Singlet–triplet mixing in 1s2p and the passage from LS to jj coupling

1. Premises and conventions

I want the two J = 1 levels of the 1s2p configuration of a two-electron ion as functions of the nuclear charge Z, from one matrix that contains both coupling schemes.

I use atomic units: ħ, the electron mass mₑ, the elementary charge and 4πε₀ equal 1. The speed of light c is then 1/α, with α the fine-structure constant, and the unit of energy is the hartree, mₑc²α². Energies exclude the rest energy. I couple angular momenta with Condon–Shortley Clebsch–Gordan coefficients, taking spin before orbital angular momentum and the 1s electron before the 2p electron.

Four premises define the model and the range of everything below.

(P1) The nucleus is an infinitely heavy point charge with Zα < 1. The one-electron energies are the Dirac–Coulomb energies, without radiative shifts.

(P2) The electrons interact through 1/r₁₂, without magnetic or retardation terms. I take its matrix elements between nonrelativistic hydrogenic orbitals of charge Z.

(P3) The Hamiltonian is restricted to the twelve states of 1s2p. In this space each Dirac orbital is represented by the nonrelativistic orbital with the same quantum numbers.

(P4) In the fine-structure splitting of the 2p orbital I keep the leading power of Zα.

Without relativity and without repulsion the twelve states share the energy

E₀ = −Z²/2 − Z²/8 = −5Z²/8.

The 1s2s states have this energy too, but their parity is even and that of 1s2p is odd, so the Hamiltonian does not connect the two sets. Premise (P3) therefore amounts to first-order degenerate perturbation theory in which the repulsion and the relativistic shifts are treated together, whatever their ratio.

With L = 1 and S = 0 or 1 the states are ¹P₁, ³P₀, ³P₁ and ³P₂. By rotational invariance the Hamiltonian is diagonal in J and its projection M, and is independent of M. The values J = 0 and J = 2 occur once each and J = 1 occurs twice, so the mixing is a two-state problem.

2. The LS side: repulsion without relativity

The 1s and 2p radial functions, normalised with the weight r², are

f(r) = 2 Z^(3/2) exp(−Zr),
g(r) = Z^(5/2) r exp(−Zr/2)/√24.

By the Pauli principle the spatial function is [1s(1)2p(2) ± 2p(1)1s(2)]/√2, with the upper sign for the singlet and the lower for the triplet. The repulsion contains no spin, so it is diagonal in S, with the values F ± K. The direct integral F is the Coulomb energy between the 1s and 2p densities. The exchange integral K is the Coulomb energy between the overlap density 1s·2p and its complex conjugate. I evaluate both with the multipole expansion

1/r₁₂ = Σ [4π/(2λ + 1)] [r_min^λ / r_max^(λ+1)] Y*_λq(1) Y_λq(2),

where the sum runs over λ and q, and r_min and r_max are the smaller and the larger radius.

The 1s density is spherical, so F comes from λ = 0. With x = Zr, the potential of the 1s cloud is

Z [(1/x) ∫₀^x 4y² exp(−2y) dy + ∫ₓ^∞ 4y exp(−2y) dy] = Z [1/x − (1 + 1/x) exp(−2x)].

I average this over the 2p radial probability x⁴ exp(−x) dx/24. Using ∫₀^∞ xⁿ exp(−px) dx = n!/p^(n+1), I get

F = (Z/24) (3! − 4!/3⁵ − 3!/3⁴) = 59Z/243.

The overlap density has the angular dependence Y_1m/√(4π). Orthonormality of the spherical harmonics selects λ = 1 and leaves the factor (4π/3)/(4π) = 1/3 for each m. The radial weight is r² f g dr = x³ exp(−3x/2) dx/√6. The two orderings of the radii contribute equally, so I call the smaller scaled radius x and the larger y, use the kernel Zx/y², and double the result:

K = (Z/9) ∫₀^∞ dx x⁴ exp(−3x/2) ∫ₓ^∞ dy y exp(−3y/2).

The inner integral is (2x/3 + 4/9) exp(−3x/2). Hence

K = (Z/9) [(2/3) 5!/3⁶ + (4/9) 4!/3⁵] = 112Z/3⁸.

The singlet lies above the triplet by

δ = (F + K) − (F − K) = 224Z/3⁸.   (1)

In the ordered basis (³P₁, ¹P₁) the nonrelativistic Hamiltonian is

H_LS = (E₀ + F − K) 1 + diag(0, δ),   (2)

where 1 is the unit matrix.

3. The jj side: relativity without repulsion

With k = j + 1/2, the Dirac–Coulomb energy of an orbital with principal quantum number n is

ε = α⁻² ([1 + (Zα)²/(n − k + √(k² − (Zα)²))²]^(−1/2) − 1).

I write γ = √(1 − (Zα)²) and use (Zα)² = (1 − γ)(1 + γ). The three orbitals that I need then have

1 + α² ε(1s) = γ,
1 + α² ε(2p, j = 1/2) = √((1 + γ)/2) = 1 − (Zα)²/8 − 5(Zα)⁴/128 − …,
1 + α² ε(2p, j = 3/2) = √(1 − (Zα)²/4) = 1 − (Zα)²/8 − (Zα)⁴/128 − … .

The terms in (Zα)² cancel in the difference of the last two lines. Under (P4) the j = 3/2 orbital lies above the j = 1/2 orbital by

Δ = Z⁴α²/32.   (3)

Without repulsion the energy is the sum of the orbital energies, so the eigenstates have a definite j for the 2p electron. Let |a⟩ be the J = 1 state with j = 1/2 and |b⟩ the J = 1 state with j = 3/2. In the ordered basis (a, b),

H_jj = E_D 1 + diag(0, Δ),   (4)

with E_D = ε(1s) + ε(2p, j = 1/2).

4. The rotation between the two bases

I work at M = 1. Let |μ, m, ν⟩ be the normalised Slater determinant whose first orbital is 1s with spin μ and whose second is 2p with orbital projection m and spin ν. Three orthonormal determinants have M = 1:

u = |↑, 0, ↑⟩,  v = |↑, 1, ↓⟩,  w = |↓, 1, ↑⟩.

For LS coupling I couple the spins first. The singlet with m = 1 is (v − w)/√2. The triplet states are u, with spin projection 1, and (v + w)/√2, with spin projection 0. Coupling S = 1 and L = 1 to J = 1 gives these two the coefficients 1/√2 and −1/√2. Thus

|³P₁⟩ = u/√2 − (v + w)/2,
|¹P₁⟩ = (v − w)/√2.

For jj coupling I first couple the spin and orbit of the 2p electron. In the notation |m, ν⟩, its j = 1/2 state with projection 1/2 is (|0, ↑⟩ − √2 |1, ↓⟩)/√3. Joining it to a 1s spin ↑ gives |a⟩.

Its j = 3/2 states with projections 1/2 and 3/2 are (√2 |0, ↑⟩ + |1, ↓⟩)/√3 and |1, ↑⟩. Joining them to the 1s spins ↑ and ↓, with the coefficients 1/2 and −√3/2, gives |b⟩. Thus

|a⟩ = (u − √2 v)/√3,
|b⟩ = (√2 u + v − 3w)/√12.

Taking scalar products with the LS states, I find

|a⟩ = √(2/3) |³P₁⟩ − √(1/3) |¹P₁⟩,
|b⟩ = √(1/3) |³P₁⟩ + √(2/3) |¹P₁⟩.   (5)

Let R be the orthogonal matrix whose two columns are these coefficients of |a⟩ and |b⟩. A matrix given in the jj basis becomes R H_jj Rᵀ in the LS basis.

5. The unified matrix

Under (P1) to (P3) the Hamiltonian is the sum of E₀, the repulsion and the relativistic shifts. The matrix H_LS contains the first two and H_jj contains the first and the third. I therefore bring both to one basis, add them, and subtract the part that they share:

H = H_LS + R H_jj Rᵀ − E₀ 1.   (6)

This prescription is the unified method at the order fixed by my premises.

The rotation leaves the unit matrix unchanged. It turns diag(0, Δ) into Δ times the projector on |b⟩, whose entries are products of the coefficients in the second line of (5). Writing H = E_c 1 + V with E_c = E_D + F − K, I obtain, in the basis (³P₁, ¹P₁),

V₁₁ = Δ/3,
V₂₂ = δ + 2Δ/3,
V₁₂ = V₂₁ = √2 Δ/3.   (7)

The off-diagonal element is proportional to Δ and contains no δ. The mixing of singlet and triplet is thus driven by the fine structure of the 2p orbital.

6. Levels and mixing angle

The trace of V is δ + Δ. Its determinant is δΔ/3 + 2Δ²/9 − 2Δ²/9 = δΔ/3. The eigenvalues E, measured from E_c, therefore obey

E² − (δ + Δ) E + δΔ/3 = 0.

The roots are E₊ = (δ + Δ + W)/2 and E₋ = (δ + Δ − W)/2, with W² = (δ + Δ)² − 4δΔ/3. For positive δ and Δ this discriminant equals δ² + 2δΔ/3 + Δ² and is positive, so the two levels do not cross. I can then label each by the state that it becomes as Δ → 0: the upper is ¹P₁ and the lower is ³P₁. Their separation is

E(¹P₁) − E(³P₁) = W = √(δ² + 2δΔ/3 + Δ²).   (8)

I write the eigenvectors in terms of the pure LS states as

|−⟩ = cos θ |³P₁⟩ − sin θ |¹P₁⟩,
|+⟩ = sin θ |³P₁⟩ + cos θ |¹P₁⟩.

The element of V between them is V₁₂ cos 2θ − (V₂₂ − V₁₁)(sin 2θ)/2, and it must vanish. On the branch that starts at θ = 0 for Δ = 0, this gives

tan 2θ = 2√2 η/(3 + η),   (9)

where, by (1) and (3),

η = Δ/δ = 3⁸Z³α²/(7·2¹⁰).   (10)

The singlet weight in the lower level is sin²θ, and the triplet weight in the upper level is the same. The right side of (9) has the derivative 6√2/(3 + η)², which is positive, so the mixing grows monotonically with η and hence with Z.

7. The LS limit

I isolate the effect of the mixing by defining the shift σ of each level from its diagonal element:

E₋ = Δ/3 − σ,  E₊ = δ + 2Δ/3 + σ.

The two shifts are equal and opposite because the trace is fixed. Subtraction gives W = δ + Δ/3 + 2σ. Since W² − (δ + Δ/3)² = 8Δ²/9, I can write

σ = (W − δ − Δ/3)/2 = (4Δ²/9)/(W + δ + Δ/3).   (11)

This is positive, so the mixing pushes the levels apart. For small η the binomial series gives

W/δ = √(1 + 2η/3 + η²) = 1 + η/3 + 4η²/9 − 4η³/27 + … .   (12)

The leading term of σ is therefore

σ₂ = 2Δ²/(9δ) = V₁₂²/δ,

which has the form of a second-order perturbation shift. Inserting (1) and (3), and restoring the unit mₑc²α², I find

σ₂ = [3⁶/(7·2¹⁴)] Z⁷α⁴ hartree = [3⁶/(7·2¹⁴)] mₑc² α⁶Z⁷.   (13)

The Dirac energies of section 3 are mₑc² times series in (Zα)², so their term of order α⁶ carries Z⁶. The mixing shift has one more power of Z at the same order in α. The extra power comes from the denominator δ, which grows as Z, whereas the intervals between hydrogenic shells grow as Z².

I can also bound the error of (13) within the model. From (11), σ₂/σ = (W + δ + Δ/3)/(2δ) = 1 + η/3 + σ/δ. This exceeds 1, so σ < σ₂, and therefore σ/δ < 2η²/9. It follows that

η/3 < σ₂/σ − 1 < η/3 + 2η²/9.   (14)

To leading order in η, equation (9) gives θ = √2 η/3. The singlet weight in the lower level then starts as 2η²/9, which is proportional to Z⁶α⁴.

8. The jj limit and the crossover

The characteristic equation is symmetric under the exchange of δ and Δ. The expansion for large η thus follows from the one for small η:

E₋ = δ/3 − 2δ²/(9Δ) + …,
E₊ = Δ + 2δ/3 + 2δ²/(9Δ) − … .

In the limit η → ∞ of the matrix, (9) gives tan 2θ = 2√2. The limiting angle θ_jj therefore has tan θ_jj = 1/√2 and sin²θ_jj = 1/3, so that θ_jj = 35.26°. Comparison with (5) shows that |−⟩ becomes |a⟩ and |+⟩ becomes |b⟩. The single matrix (7) thus carries ³P₁ into the j = 1/2 state and ¹P₁ into the j = 3/2 state.

Two criteria locate the crossover, and they agree. First, at η = 1 equation (9) gives tan 2θ = 1/√2 = tan θ_jj, so the eigenvectors have turned through half of the full angle. Second, the radicand in (12) has simple zeros at η = (−1 ± 2√2 i)/3, both of modulus 1. These are the branch points of W, so the LS series in η has radius of convergence 1. By the symmetry above, the jj series in 1/η converges for η > 1.

Setting η = 1 in (10), I get the crossover charge

Z_c = [7·2¹⁰/(3⁸α²)]^(1/3) = 27.4,   (15)

and η = (Z/Z_c)³. In this model the LS series converges for integer charges up to Z = 27, and the jj series from Z = 28 on.

How quickly does the model ion pass from LS to jj coupling as Z grows? I plot the mixing angle θ from (9) and (10), treating Z as continuous: it starts from the LS value 0 as Z³, reaches θ_jj/2 at Z_c, and approaches θ_jj = 35.26° from below. The passage is gradual, since θ has one tenth of its limiting value near Z = 14 and nine tenths only near Z = 53.

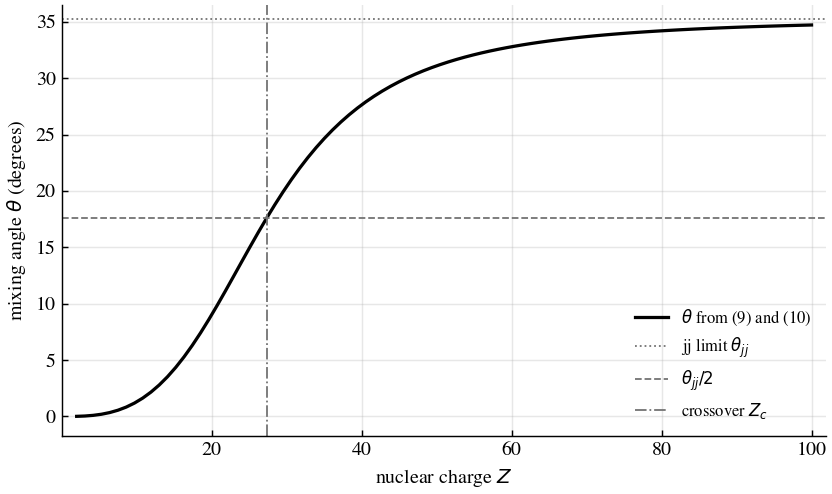

9. Numerical illustration: Li⁺

I set Z = 3. The inputs are Z and the fundamental constants, and the values below are those of the model (P1) to (P4), which keeps the leading power of Z in each of δ and Δ. Equations (1), (3) and (7) give

δ = 0.10242 hartree = 2.78708 eV,
Δ = 1.348 × 10⁻⁴ hartree = 3.668 meV,
V₁₂ = 1.729 meV.

The ratio is η = 0.001316, far below 1, so the model ion is in the LS limit. The separation (8) of the two J = 1 levels is W = 2.78831 eV. It exceeds δ by the diagonal term Δ/3 = 1.223 meV and by the mixing term 2σ = 0.00214 meV.

From (9) the mixing angle is θ = 6.20 × 10⁻⁴ rad, and the singlet weight in the lower level is sin²θ = 3.85 × 10⁻⁷.

Dividing the shifts by Planck's constant h, I find σ/h = 259.26 MHz from the closed form (11) and σ₂/h = 259.37 MHz from the α⁶Z⁷ term (13). The relative excess is σ₂/σ − 1 = 4.39 × 10⁻⁴, within the bounds (14). In the model of Li⁺, singlet–triplet mixing thus lowers the ³P₁ level and raises the ¹P₁ level by 259 MHz each.